# Office hours: where a shear mode ends

## The problem

Light of vacuum wavelength $\lambda=$ 532 nm is scattered through a right angle, $\theta=\pi/2$, by nitrogen at $T=$ 300 K. The pressures are 0.1, 1 and 3 bar, and the molecular mass is $m=$ 28 amu. The gas is modelled as structureless molecules obeying the linearised Bhatnagar–Gross–Krook (BGK) equation with one relaxation time $\tau$. Two model parameters are assumed: a viscosity $\mu=$ 1.8 × 10⁻⁵ Pa s, the same at all three pressures, and a refractive index $n_r=$ 1.

1. Find the damping rate $\Gamma$ of the shear mode at the wavenumber selected by the scattering.
2. Find the pressure at which this mode ceases to exist.
3. Find a pressure below which no sound mode can exist either.

Conventions: $R=k_B/m$, disturbances vary as $e^{iky-\Gamma t}$ with real $k>0$, and $\kappa=k\tau\sqrt{RT}$.

## The solution

**Student:** Shear damping is viscosity times $k^2$ over density. Why bring in a kinetic equation?

**Lecturer:** To see whether that law survives when $\kappa$ is not small. Write $f=f_0(1+\varphi)$ with $f_0$ the Maxwellian at rest, and measure velocity as $\mathbf c=\mathbf v/\sqrt{RT}$, with $s=c_y$. Angle brackets are averages over $f_0$. The BGK equation relaxes $\varphi$ towards $\psi$, the part of $\varphi$ carried by density, velocity and temperature:

$$(1-\Gamma\tau+i\kappa s)\,\varphi=\psi .$$

For shear, the gas moves along $x$ and varies along $y$, so $\psi=Uc_x$ with $U=\langle c_x\varphi\rangle$. Solve for $\varphi$, multiply by $c_x$ and average. Since $\langle c_x^2\rangle=1$, $U$ cancels. With $z=(1-\Gamma\tau)/\kappa$,

$$\kappa=\left\langle\frac{1}{z+is}\right\rangle .$$

**Student:** You divided by something that might vanish.

**Lecturer:** It vanishes for some real $s$ when $\mathrm{Re}\,\Gamma=1/\tau$. That line is the continuum, and a discrete mode must lie off it. Take $z>0$ first and use $1/(z+is)=\int_0^\infty e^{-(z+is)t}\,dt$. The Gaussian average of $e^{-ist}$ is $e^{-t^2/2}$, so

$$\kappa=F(z)=\int_0^\infty e^{-zt-t^2/2}\,dt=\sqrt{\frac{\pi}{2}}\;e^{z^2/2}\,\mathrm{erfc}\!\left(\frac{z}{\sqrt2}\right).$$

The integral falls steadily from $\sqrt{\pi/2}$ at $z=0$ to zero as $z\to\infty$. Each $\kappa<\sqrt{\pi/2}$ therefore gives one positive $z$, and one real $\Gamma=(1-\kappa z)/\tau$ below $1/\tau$.

**Student:** And my viscous law?

**Lecturer:** It is the small-$\kappa$ limit. For large $z$, $F=1/z-1/z^3+3/z^5-\dots$. Put $w=\kappa z=1-\Gamma\tau$ and multiply by $z$:

$$w=1-\frac{\kappa^2}{w^2}+\frac{3\kappa^4}{w^4}-\dots$$

Inserting $w=1-\kappa^2+\dots$ on the right gives $w=1-\kappa^2+(3-2)\kappa^4+\dots$, hence

$$\Gamma\tau=\kappa^2-\kappa^4+\dots$$

The first term is $\Gamma=k^2\tau RT$. Your law is $\Gamma=\mu k^2/\rho$, with $\rho=p/(RT)$. They agree if $\tau=\mu/p$, which fixes the relaxation time.

**Student:** Then give me numbers.

**Lecturer:** The scattering wavenumber is

$$k=\frac{4\pi n_r}{\lambda}\sin\frac{\theta}{2},$$

which is 1.67 × 10⁷ m⁻¹. The thermal speed $\sqrt{RT}=\sqrt{k_BT/m}$ is 298 m/s. At 1 bar, $\tau=\mu/p$ is 0.180 ns, and the product $k\tau\sqrt{RT}$ has units m⁻¹ · s · m/s, a pure number. Solving $F(z)=\kappa$ gives:

| $p$ (bar) | $\tau$ (ns) | $\kappa$ | $z$ | $\Gamma\tau$ | $\Gamma$ (s⁻¹) |
|---|---|---|---|---|---|
| 3 | 0.0600 | 0.299 | 3.06 | 0.0833 | 1.39 × 10⁹ |
| 1 | 0.180 | 0.897 | 0.463 | 0.584 | 3.25 × 10⁹ |
| 0.1 | 1.80 | 8.97 | none | none | none |

**Student:** At 1 bar I could have used the two-term series.

**Lecturer:** It gives $\Gamma\tau=$ 0.157, against 0.584 from the root. The viscous term alone gives 0.805.

**Student:** I object to "none" in the last row. The error-function formula accepts negative $z$, where it exceeds $\sqrt{\pi/2}$. That gives a mode with $\Gamma\tau>1$.

**Lecturer:** The formula was derived for $z>0$. For negative $z$ the time integral that I used diverges at fixed $s$, so return to the average itself. Let $z=a+ib$, so that complex $\Gamma$ is covered too. The real part of the condition is

$$\kappa=\left\langle\frac{a}{a^2+(s+b)^2}\right\rangle .$$

If $a<0$, the right side is negative and cannot equal $\kappa$. If $a>0$, the fraction is a Lorentzian in $s$ of area $\pi$. The Gaussian weight $e^{-s^2/2}/\sqrt{2\pi}$ is at most $1/\sqrt{2\pi}$, and lies below that except at $s=0$. Therefore

$$\kappa<\frac{\pi}{\sqrt{2\pi}}=\sqrt{\frac{\pi}{2}} .$$

At or above this value there is no discrete shear mode, real or complex. As $\kappa$ rises to it, $z\to0$ and $\Gamma\to1/\tau$: the mode merges with the continuum.

The plot below shows $\Gamma\tau$ against $\kappa$, from the root of $F(z)=\kappa$ and from the viscous term $\kappa^2$ alone. The two agree at small $\kappa$, then the root falls below the viscous term and meets the continuum line $\Gamma\tau=1$ at the right-hand edge, where $\kappa$ approaches $\sqrt{\pi/2}$. The viscous law crosses that line already at $\kappa=1$ and gives no sign that the mode ends.

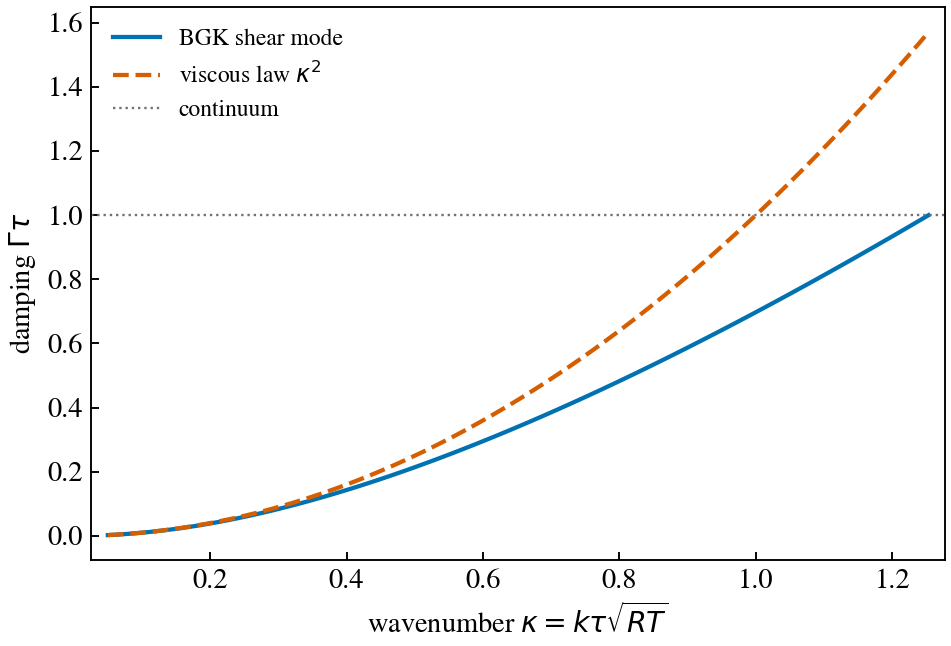

**Student:** So the pressure follows from $\kappa=k\mu\sqrt{RT}/p$?

**Lecturer:** Yes:

$$p_c=\sqrt{\frac{2}{\pi}}\;k\mu\sqrt{RT}.$$

The units are m⁻¹ · Pa s · m/s = Pa, and the value is 0.716 bar. The model has a shear mode above this pressure and none at or below it.

**Student:** But the light scatters from density fluctuations. Your shear mode has $\varphi$ odd in $c_x$, so its density change is zero.

**Lecturer:** Correct. The scattering geometry supplies $k$; the density signal involves the longitudinal modes. As $\kappa\to0$ those include the two sound modes of Euler's equations. The same argument limits them.

For longitudinal modes, $\psi$ combines three orthonormal functions: $1$, $s$ and $(c^2-3)/\sqrt6$. Normalise $\langle|\psi|^2\rangle=1$. Because $\psi$ is the projection of $\varphi$ on these functions, $\langle\psi^*\varphi\rangle=1$, and the real part of this condition reads

$$\kappa=\left\langle|\psi|^2\,\frac{a}{a^2+(s+b)^2}\right\rangle .$$

Again $a$ must be positive.

**Student:** Now $|\psi|^2$ can be large at high speed.

**Lecturer:** The Gaussian controls it. By the Cauchy–Schwarz inequality, $|\psi|^2$ is at most the sum of the three squares. Averaging that sum over $c_x$ and $c_z$ gives

$$W(s)=1+s^2+\frac{(s^2-1)^2+4}{6}=\frac{11}{6}+\frac{2s^2}{3}+\frac{s^4}{6}.$$

With $x=s^2$,

$$\frac{d}{dx}\left(e^{-x/2}W\right)=-\frac{3+x^2}{12}\,e^{-x/2}<0 ,$$

so $e^{-s^2/2}W$ is largest at $s=0$, where it equals $11/6$. The Lorentzian area then gives

$$\kappa<\frac{11}{6}\sqrt{\frac{\pi}{2}}$$

for every discrete longitudinal mode.

**Student:** Is that where sound disappears?

**Lecturer:** It is an upper bound on that wavenumber. In pressure, no sound mode exists at or below $6p_c/11$, which is 0.391 bar. The gas at 0.1 bar lies below this, so there the model has neither a shear mode nor a sound mode at this $k$.

**Student:** Then my answers are these.

- **Damping:** $\Gamma=$ 1.39 × 10⁹ s⁻¹ at 3 bar and 3.25 × 10⁹ s⁻¹ at 1 bar, with no shear mode at 0.1 bar.
- **End of the shear mode:** $p_c=$ 0.716 bar.
- **Sound:** excluded at and below 0.391 bar.

**Lecturer:** Those are the results for the BGK gas with the assumed viscosity and refractive index.